\textbf{Student:} I can solve the finite square well when the particle has one mass. Now the mass changes at the walls, and the slope of the wave function is supposed to jump there. Why should the mass have any say in that?

\textbf{Lecturer:} Let us fix the premises and derive the rule from them. One particle moves along $x$ and is described by one scalar function $\psi(x)$. For an electron in a layered semiconductor we take $\psi$ to be the envelope function of a single parabolic band, with zero wave vector along the layers. The well has width $2a$, energies are measured from its bottom, and
\begin{equation}\label{eq:model}
(V,m)=\begin{cases}(0,\,m_w), & |x|<a,\\ (V_0,\,m_b), & |x|>a.\end{cases}
\end{equation}
The depth $V_0$, the well mass $m_w$ and the barrier mass $m_b$ are positive and independent of energy, and no electric field tilts the potential. The last premise is the BenDaniel--Duke form of the Hamiltonian,
\begin{equation}\label{eq:H}
H\psi=-\frac{\hbar^2}{2}\frac{d}{dx}\left(\frac{1}{m(x)}\frac{d\psi}{dx}\right)+V(x)\psi=E\psi .
\end{equation}
A bound state is a nonzero square-integrable solution with real $E$.

\textbf{Student:} You are differentiating a discontinuous mass. How can that equation mean anything at the wall?

\textbf{Lecturer:} Keep the bracket together and call it $\chi=\psi'/m$, the prime denoting $d/dx$. Equation~\eqref{eq:H} becomes the pair
\begin{equation}\label{eq:pair}
\chi'=\frac{2}{\hbar^2}(V-E)\psi,\qquad \psi'=m\chi ,
\end{equation}
in which no derivative of $m$ appears. We require the pair to hold in integrated form. Across the wall at $x=a$ the first member reads
\begin{equation}
\chi(a+\epsilon)-\chi(a-\epsilon)=\frac{2}{\hbar^2}\int_{a-\epsilon}^{a+\epsilon}(V-E)\psi\,dx .
\end{equation}
A square-integrable function is integrable over a finite interval, and $V$ is bounded, so the right side tends to zero with $\epsilon$. Thus $\chi$ is continuous. Then $\psi'=m\chi$ is bounded near the wall, and $\psi$ is continuous too. Writing $a^-$ and $a^+$ for the inner and outer side of the wall,
\begin{equation}\label{eq:match}
\psi(a^-)=\psi(a^+),\qquad \frac{\psi'(a^-)}{m_w}=\frac{\psi'(a^+)}{m_b},
\end{equation}
and likewise at $x=-a$. On leaving the well, the slope is multiplied by $m_b/m_w$.

\textbf{Student:} Suppose I refuse the kink. I solve each region with its own mass and join the pieces with $\psi$ and $\psi'$ continuous. What goes wrong?

\textbf{Lecturer:} Probability is no longer conserved at the walls. Within each region the time-dependent Schr\"odinger equation gives $\partial_t|\psi|^2+\partial_x j=0$, with the current
\begin{equation}\label{eq:current}
j=\frac{\hbar}{m}\,\mathrm{Im}(\psi^*\psi')=\hbar\,\mathrm{Im}(\psi^*\chi).
\end{equation}
Under \eqref{eq:match} this is continuous. Under your smooth rule $j(a^+)=(m_w/m_b)\,j(a^-)$, so for unequal masses the wall is a source or a sink whenever a current crosses it.

\textbf{Student:} But a real bound-state function carries no current. So your objection doesn't touch my problem.

\textbf{Lecturer:} The same Hamiltonian has to evolve superpositions, and those do carry current. Take any two decaying functions $\phi$ and $\psi$ that are smooth within each region. Integrating by parts twice, region by region, gives
\begin{equation}\label{eq:green}
\int\left[\phi^*H\psi-(H\phi)^*\psi\right]dx
=\frac{\hbar^2}{2}\sum_{x=\pm a}\Delta\!\left(\frac{\phi^*\psi'-\phi^{*\prime}\psi}{m}\right),
\end{equation}
where $\Delta$ is the value just to the right of a wall minus the value just to its left. If both functions obey \eqref{eq:match}, both jumps vanish. Then $H$ is symmetric, and eigenfunctions with different energies are orthogonal. Your rule makes the numerator continuous and leaves the jump of $1/m$ uncompensated.

\textbf{Student:} Then conservation of probability forces \eqref{eq:match}, and we did not need the premise \eqref{eq:H}.

\textbf{Lecturer:} It does not force it. For any real $\lambda\neq0$, the rule $\psi(a^+)=\lambda\psi(a^-)$, $\chi(a^+)=\chi(a^-)/\lambda$ also leaves the current \eqref{eq:current} continuous. Conservation excludes your smooth rule, and the ordering of the factors in \eqref{eq:H} selects $\lambda=1$. That is why I listed the ordering among the premises.

\textbf{Student:} Very well. I suppose you now assume $0<E<V_0$. With a kink in the function, could a state not be trapped at the wall, below the bottom of the well?

\textbf{Lecturer:} We can prove both bounds. For $E>V_0$ the solutions in the barriers are sines and cosines, and for $E=V_0$ they are linear in $x$. Neither kind is square-integrable unless it vanishes. If it vanishes, then $\psi=\chi=0$ at the wall, and the solution in the well vanishes too. Hence $E<V_0$, and a bound state decays exponentially on both sides. Now multiply \eqref{eq:H} by $\psi^*$ and integrate by parts once. The wall terms cancel because $\psi^*\chi$ is continuous, leaving
\begin{equation}\label{eq:energy}
E\int|\psi|^2dx=\int\left(\frac{\hbar^2}{2m}|\psi'|^2+V|\psi|^2\right)dx .
\end{equation}
The right side is positive for a nonzero decaying function, so $E>0$. We may therefore define two real, positive wave numbers,
\begin{equation}\label{eq:k}
k=\frac{\sqrt{2m_wE}}{\hbar},\qquad \kappa=\frac{\sqrt{2m_b(V_0-E)}}{\hbar},
\end{equation}
with $\psi''=-k^2\psi$ in the well and $\psi''=\kappa^2\psi$ in the barriers.

\textbf{Student:} And if you look for even and odd solutions, might you miss one that is neither?

\textbf{Lecturer:} Since $V$ and $m$ are even, $\psi(-x)$ is a solution whenever $\psi(x)$ is. The combinations $\psi(x)\pm\psi(-x)$ then solve the equation at the same energy, so every solution is a sum of an even and an odd one. For either parity, matching at $x=a$ implies matching at $x=-a$. The even function that decays and is already continuous is
\begin{equation}\label{eq:evenpsi}
\psi=\begin{cases}A\cos kx, & |x|<a,\\ A\cos(ka)\,e^{-\kappa(|x|-a)}, & |x|>a.\end{cases}
\end{equation}
Continuity of $\psi'/m$ requires $(k/m_w)\sin ka=(\kappa/m_b)\cos ka$. The cosine cannot vanish, since the sine would have to vanish with it. Dividing by it gives
\begin{equation}\label{eq:even}
\frac{k}{m_w}\tan ka=\frac{\kappa}{m_b}\qquad\text{(even states)}.
\end{equation}
The odd function is
\begin{equation}\label{eq:oddpsi}
\psi=\begin{cases}A\sin kx, & |x|<a,\\ A\,\mathrm{sgn}(x)\sin(ka)\,e^{-\kappa(|x|-a)}, & |x|>a.\end{cases}
\end{equation}
Here continuity of $\psi'/m$ requires $(k/m_w)\cos ka=-(\kappa/m_b)\sin ka$. By the same argument the sine cannot vanish, and
\begin{equation}\label{eq:odd}
-\frac{k}{m_w}\cot ka=\frac{\kappa}{m_b}\qquad\text{(odd states)}.
\end{equation}
For $m_b=m_w$ the masses cancel, and you recover the conditions you know.

\textbf{Student:} Two transcendental equations, each with infinitely many branches. How do I know that I have found all the roots?

\textbf{Lecturer:} We combine them into one equation with a monotonic left side. Introduce the mass ratio, the well strength and a scaled wave number,
\begin{equation}\label{eq:scaled}
\beta=\frac{m_b}{m_w},\qquad z_0=\frac{a\sqrt{2m_wV_0}}{\hbar},\qquad s=\sqrt{\frac{E}{V_0}},
\end{equation}
so that $0<s<1$. From \eqref{eq:k}, $ka=z_0s$ and $\kappa a=\sqrt{\beta}\,z_0\sqrt{1-s^2}$. Define an angle $\theta$ between $0$ and $\pi/2$ by
\begin{equation}\label{eq:theta}
\tan\theta=\frac{k/m_w}{\kappa/m_b}=\frac{\sqrt{\beta}\,s}{\sqrt{1-s^2}} .
\end{equation}
The even condition becomes $\tan ka=\cot\theta=\tan(\pi/2-\theta)$, so $ka+\theta$ is an odd multiple of $\pi/2$. The odd condition becomes $\tan ka=-\tan\theta$, so $ka+\theta$ is an even multiple of $\pi/2$. Because $ka+\theta$ is positive, the two together say
\begin{equation}\label{eq:phase}
\Phi(s)\equiv z_0s+\arctan\frac{\sqrt{\beta}\,s}{\sqrt{1-s^2}}=\frac{n\pi}{2},\qquad n=1,2,3,\dots
\end{equation}
Odd $n$ belongs to even states and even $n$ to odd states. A root $s_n$ gives the energy $E_n=V_0s_n^2$.

To differentiate, note that $\tan\theta$ has the derivative $\sqrt{\beta}\,(1-s^2)^{-3/2}$ and that $1+\tan^2\theta=(1-s^2+\beta s^2)/(1-s^2)$. The quotient of these is $d\theta/ds$, so
\begin{equation}\label{eq:slope}
\frac{d\Phi}{ds}=z_0+\frac{\sqrt{\beta}}{\sqrt{1-s^2}\,(1-s^2+\beta s^2)}>0 .
\end{equation}
Thus each $n$ has at most one root, and the roots increase with $n$. The levels are nondegenerate and alternate in parity, starting with an even one.

\textbf{Student:} At most one root. Which values of $n$ actually have one?

\textbf{Lecturer:} Look at the ends of the interval. As $s\to0$, $\Phi$ tends to zero. As $s\to1$, $\tan\theta$ diverges and $\Phi$ tends to $z_0+\pi/2$. By the intermediate value theorem, level $n$ exists if and only if $n\pi/2<z_0+\pi/2$, that is, $n-1<2z_0/\pi$. The number of integers $n-1=0,1,2,\dots$ strictly below a positive number is the ceiling of that number, the smallest integer not less than it. The number of bound states is therefore
\begin{equation}\label{eq:count}
N=\left\lceil\frac{2z_0}{\pi}\right\rceil=\left\lceil\frac{2a\sqrt{2m_wV_0}}{\pi\hbar}\right\rceil .
\end{equation}
It is at least one, however shallow the well. If $2z_0/\pi$ is an integer, the next candidate lies at $s=1$. It has $\kappa=0$ and cannot be normalised, and the ceiling correctly leaves it out.

\textbf{Student:} The barrier mass has disappeared. That looks like a slip. It stands in both matching conditions, so how can it have no effect on the count?

\textbf{Lecturer:} A new level enters at $E=V_0$, as the limit of a state whose tail has become flat. A flat tail has $\psi'/m_b=0$ whatever $m_b$ is. The matching then asks for zero slope on the inner side of the wall, which means $\sin z_0=0$ for an even function and $\cos z_0=0$ for an odd one. These thresholds are the multiples of $\pi/2$, and $z_0$ contains the well mass but not the barrier mass.

Where the levels lie does depend on $m_b$. Hold $a$, $m_w$ and $V_0$ fixed. Taking the logarithm of \eqref{eq:theta} and differentiating at fixed $s$ gives $\partial\theta/\partial\beta=\sin\theta\cos\theta/(2\beta)$. Implicit differentiation of \eqref{eq:phase} then yields
\begin{equation}\label{eq:shift}
\frac{ds_n}{d\beta}=-\frac{\sin\theta\cos\theta}{2\beta\,(d\Phi/ds)}<0 .
\end{equation}
Every level falls as the barrier mass grows. But since $0<\theta<\pi/2$, level $n$ stays within $(n-1)\pi/2<ka<n\pi/2$, and for no positive $\beta$ does it reach $s=1$.

\textbf{Student:} Does that independence survive if the electron also moves along the layers?

\textbf{Lecturer:} No, and that is why I set the wave vector along the layers to zero. Take isotropic masses and the kinetic operator $-(\hbar^2/2)\nabla\cdot(1/m)\nabla$. A factor $e^{iqy}$ in the wave function, with $y$ along the layers, adds $\hbar^2q^2/2m(x)$ to the potential in \eqref{eq:H}. The bottom of the well rises by $\hbar^2q^2/2m_w$, and the depth becomes
\begin{equation}
V_0(q)=V_0+\frac{\hbar^2q^2}{2}\left(\frac{1}{m_b}-\frac{1}{m_w}\right).
\end{equation}
As long as this is positive, our derivation holds with $V_0(q)$ in place of $V_0$, and $m_b$ enters the count through the depth. We now return to $q=0$.

\textbf{Student:} For a deep well I would rather skip the root finding. I would take the formula for hard walls and add one decay length on each side, giving a width $2a+2/\kappa$.

\textbf{Lecturer:} Let us derive the length to be added. Deep means $z_0\to\infty$ at fixed $n$ and $\beta$. Equation~\eqref{eq:phase} gives $s_n<n\pi/(2z_0)$, so $s_n$ is of order $1/z_0$ and we can expand in it. Insert $\tan\theta=\sqrt{\beta}\,(s+s^3/2+\cdots)$ into $\arctan t=t-t^3/3+\cdots$ to obtain
\begin{equation}\label{eq:series}
\theta=\sqrt{\beta}\,s+\frac{\sqrt{\beta}\,(3-2\beta)}{6}\,s^3+O(s^5).
\end{equation}
With the linear term alone, \eqref{eq:phase} has the root
\begin{equation}\label{eq:sbar}
\bar s_n=\frac{n\pi}{2(z_0+\sqrt{\beta})} .
\end{equation}
Define $\kappa_0=\sqrt{2m_bV_0}/\hbar$, the decay constant at $E=0$. Since $\kappa_0a=\sqrt{\beta}\,z_0$, we can write $z_0+\sqrt{\beta}=z_0(1+\delta/a)$, where
\begin{equation}\label{eq:delta}
\delta=\frac{a\sqrt{\beta}}{z_0}=\frac{m_b}{m_w\kappa_0}.
\end{equation}
Using $V_0/z_0^2=\hbar^2/(2m_wa^2)$, the energy $\bar E_n=V_0\bar s_n^2$ becomes
\begin{equation}\label{eq:eff}
\bar E_n=\frac{n^2\pi^2\hbar^2}{2m_wL_{\mathrm{eff}}^2},\qquad
L_{\mathrm{eff}}=2a+\frac{2m_b}{m_w\kappa_0}.
\end{equation}
These are the levels of a hard-walled box of width $L_{\mathrm{eff}}$. Your added length needs the factor $m_b/m_w$.

\textbf{Student:} You dropped the cubic term without saying what it costs.

\textbf{Lecturer:} Then put it back. Subtracting the linear equation from \eqref{eq:phase} leaves
\begin{equation}
(z_0+\sqrt{\beta})(s_n-\bar s_n)=\frac{\sqrt{\beta}\,(2\beta-3)}{6}\,s_n^3+O(z_0^{-5}).
\end{equation}
So $s_n-\bar s_n$ is of order $z_0^{-4}$, and replacing $s_n^3$ by $\bar s_n^3$ on the right changes nothing at the order shown. Solving for $s_n$ and squaring,
\begin{equation}\label{eq:error}
E_n=\bar E_n\left[1+\frac{\sqrt{\beta}\,(2\beta-3)}{3(z_0+\sqrt{\beta})}\,\bar s_n^2+O(z_0^{-5})\right].
\end{equation}
The relative error of \eqref{eq:eff} is of order $z_0^{-3}$, and that leading term vanishes at $\beta=3/2$. The expansion used both $s_n\ll1$ and $\sqrt{\beta}\,s_n\ll1$.

\textbf{Student:} Something still bothers me. A heavier barrier gives a shorter tail, because $1/\kappa_0$ goes as $m_b^{-1/2}$. Yet your $\delta$ goes as $m_b^{1/2}$. How can a shorter tail make the well look wider?

\textbf{Lecturer:} The two lengths belong to opposite sides of the kink. Outside, $\psi'(a^+)=-\kappa\psi(a)$. Inside, by \eqref{eq:match}, $\psi'(a^-)=-(\kappa/\beta)\psi(a)$. The wave number in the well is set by the inner slope, and the tangent drawn with that slope reaches zero a distance $\beta/\kappa$ beyond the wall. For $E\ll V_0$ this distance tends to $\delta$. Raising $m_b$ steepens the tail by a factor proportional to $\sqrt{\beta}$, but the kink divides the inner slope by $\beta$, so the inner function arrives flatter. The energy integral \eqref{eq:energy} agrees: a gradient in the barrier is weighted with $1/m_b$, so a steep tail costs less when the mass there is larger.

\textbf{Student:} At least the probability of finding the particle in the barriers must go down when the tail shortens.

\textbf{Lecturer:} Let us compute it. The integral of $\cos^2kx$ or $\sin^2kx$ over the well is $a\pm\sin(2ka)/(2k)$, with the upper sign for even states. Substitute $ka=n\pi/2-\theta$. For either parity this becomes $a+\sin(2\theta)/(2k)$, and the value at the wall obeys $|\psi(a)|^2=|A|^2\sin^2\theta$. Each tail contributes $|\psi(a)|^2/(2\kappa)$ to the norm. The normalisation and the probability $P_n$ of being in either barrier are thus
\begin{equation}\label{eq:prob}
\frac{1}{|A|^2}=a+\frac{\sin2\theta}{2k}+\frac{\sin^2\theta}{\kappa},\qquad
P_n=|A|^2\,\frac{\sin^2\theta}{\kappa}.
\end{equation}
In the deep limit $|A|^2\to1/a$, $\sin\theta\simeq\sqrt{\beta}\,n\pi/(2z_0)$ and $\kappa a\simeq\sqrt{\beta}\,z_0$, so to leading order
\begin{equation}\label{eq:probdeep}
P_n\simeq\frac{n^2\pi^2\sqrt{\beta}}{4z_0^3}.
\end{equation}
In a deep well the probability goes up with the barrier mass. The tail shortens as $\beta^{-1/2}$, but the density at its starting point grows as $\beta$.

\textbf{Student:} Then show me the sizes in one case, say a GaN layer between AlN barriers.

\textbf{Lecturer:} We build a model of that stack within our premises: one parabolic band, abrupt walls, a flat potential in each region and no motion along the layers. Take a width $2a=2.5$~nm and the assumed masses $m_w=0.20\,m_e$ and $m_b=0.32\,m_e$, where $m_e$ is the free-electron mass. Compiled values of the band gaps are 3.44~eV for GaN at 300~K (Wing 2021) and 6.015~eV for AlN at room temperature (Feneberg 2010). We assume that a fraction 0.7 of their difference lies in the conduction band, which gives $V_0=1.80$~eV. Because the masses and that fraction are assumed, the results belong to the model and not to the real materials.

The definitions \eqref{eq:scaled} give $\beta=1.60$ and $z_0=3.85$. Hence $2z_0/\pi=2.45$, and \eqref{eq:count} gives three bound states, two even and one odd. A further state enters each time the width grows by $\pi\hbar/\sqrt{2m_wV_0}=1.02$~nm. The decay length is $1/\kappa_0=0.257$~nm, whereas $\delta=0.411$~nm, so $L_{\mathrm{eff}}=3.32$~nm. The table lists the roots of \eqref{eq:phase}, their energies, the estimates \eqref{eq:eff} and the barrier probabilities \eqref{eq:prob}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$n$ & parity & $s_n$ & $E_n$ (eV) & $\bar E_n$ (eV) & $P_n$ (\%)\\
\hline
1 & even & 0.3076 & 0.1705 & 0.1703 & 2.3\\
2 & odd & 0.6147 & 0.6810 & 0.6813 & 9.6\\
3 & even & 0.9080 & 1.4861 & 1.5329 & 28.4\\
\hline
\end{tabular}
\end{center}

\textbf{Student:} A well with three levels is hardly deep. Why is the estimate for the ground state so close?

\textbf{Lecturer:} Our mass ratio lies near $3/2$, so the factor $2\beta-3$ in \eqref{eq:error} is just 0.20. That correction term puts $E_1$ above $\bar E_1$ by 0.16\%, and the root itself lies above it by 0.12\%. Hard walls at $\pm a$, by contrast, would give 0.301~eV. For the third level $s_3$ is not small and the premise of the expansion is lost: $E_3$ lies 3.1\% below $\bar E_3$, although the correction term is positive.

\textbf{Student:} And how far off would I have been with my smooth rule?

\textbf{Lecturer:} Your rule has $\tan\theta=k/\kappa$, which is \eqref{eq:theta} with $\beta$ replaced by $1/\beta$. By \eqref{eq:shift} it therefore moves the levels in the opposite direction. With the mass $m_w$ everywhere, the ground state lies at 188~meV. Giving the barriers the mass $m_b$ and matching smoothly would raise it to 205~meV, while continuity of $\psi'/m$ lowers it to 171~meV. All three calculations share the same $z_0$ and so have three bound states, but the smooth rule misplaces the lowest one by 34~meV.

The mass ratio $\beta$ is varied in the figure, which shows the ground-state energy under both rules at fixed $V_0=1.80$~eV and $z_0=3.85$, with points marking our model at $\beta=1.60$. As the barrier mass grows, continuity of $\psi'/m$ lowers the level and your smooth rule raises it. The two agree only at $\beta=1$, and on the logarithmic axis they are mirror images, because your rule replaces $\beta$ by $1/\beta$.

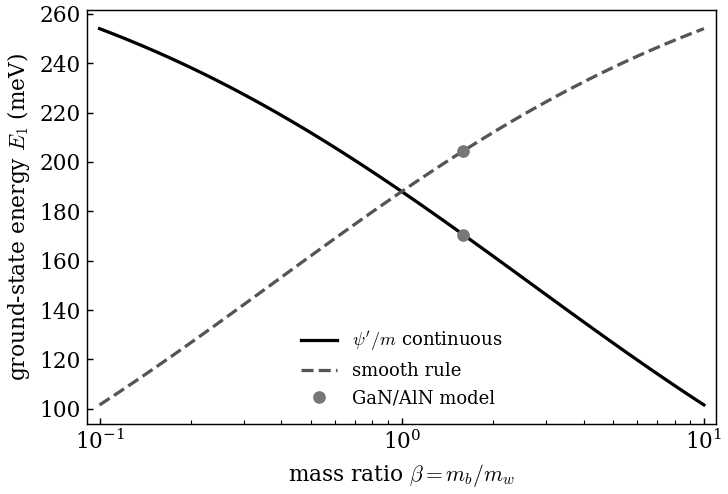

